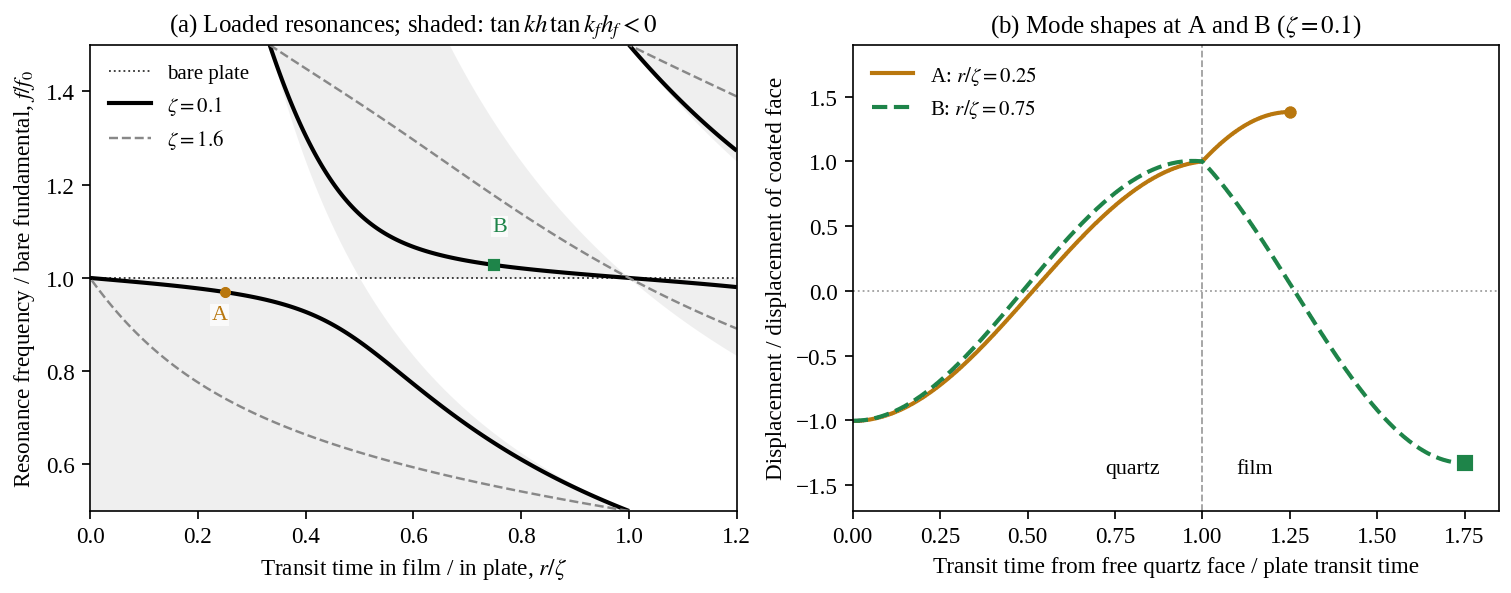

**Exercise.** A quartz plate in thickness shear carries a bonded elastic film; both outer faces are free and nothing is damped. Here $r$ is the film-to-plate mass ratio, $\zeta$ the film-to-plate ratio of shear impedances, and $f_0$ the plate's bare fundamental.

1. In panel (a), find the nonzero film transit time at which a loaded resonance lies exactly at $f_0$. What is $r$ there for each of the two values of $\zeta$?
2. Locate the node inside the film in mode B. Use it to explain the sign of B's frequency shift, then explain why the shift vanishes at the point found in part 1, whatever the value of $\zeta$.

**Solution.**

1. The solid and dashed curves cross the dotted line together at $r/\zeta=1$. Hence $r=\zeta$: the films weigh 0.1 and 1.6 times as much as the plate, yet each leaves a resonance at $f_0$.

2. In panel (b), the green curve crosses zero in the film at about 1.26. The film spans 1 to 1.75, so the node divides it into about 0.26 on the quartz side and 0.49 on the outer side. In a uniform film, transit time is proportional to mass. The outer part is therefore heavier, and it also reaches the larger amplitude, so the film's net momentum is opposite to the motion of the coated face. The film's reaction pushes that face back towards rest. It acts as an extra spring, and B lies above $f_0$.

 At $f_0$, half a period equals the plate's transit time. A film with that same transit time is half a wavelength thick, with its node at mid-depth. Its two halves carry equal and opposite momentum, so the quartz need exert no net force on it. The interface stress is zero, and the plate vibrates as if its coated face were free.

 Impedance sets how much stress accompanies a given motion, but here the required stress is zero for any $\zeta$. Separated, film and plate would each resonate at $f_0$; bonding only matches their displacements. On either side of the crossing the halves no longer balance and the stress returns, more strongly for larger $\zeta$: the dashed curve therefore crosses $f_0$ more steeply than the solid one.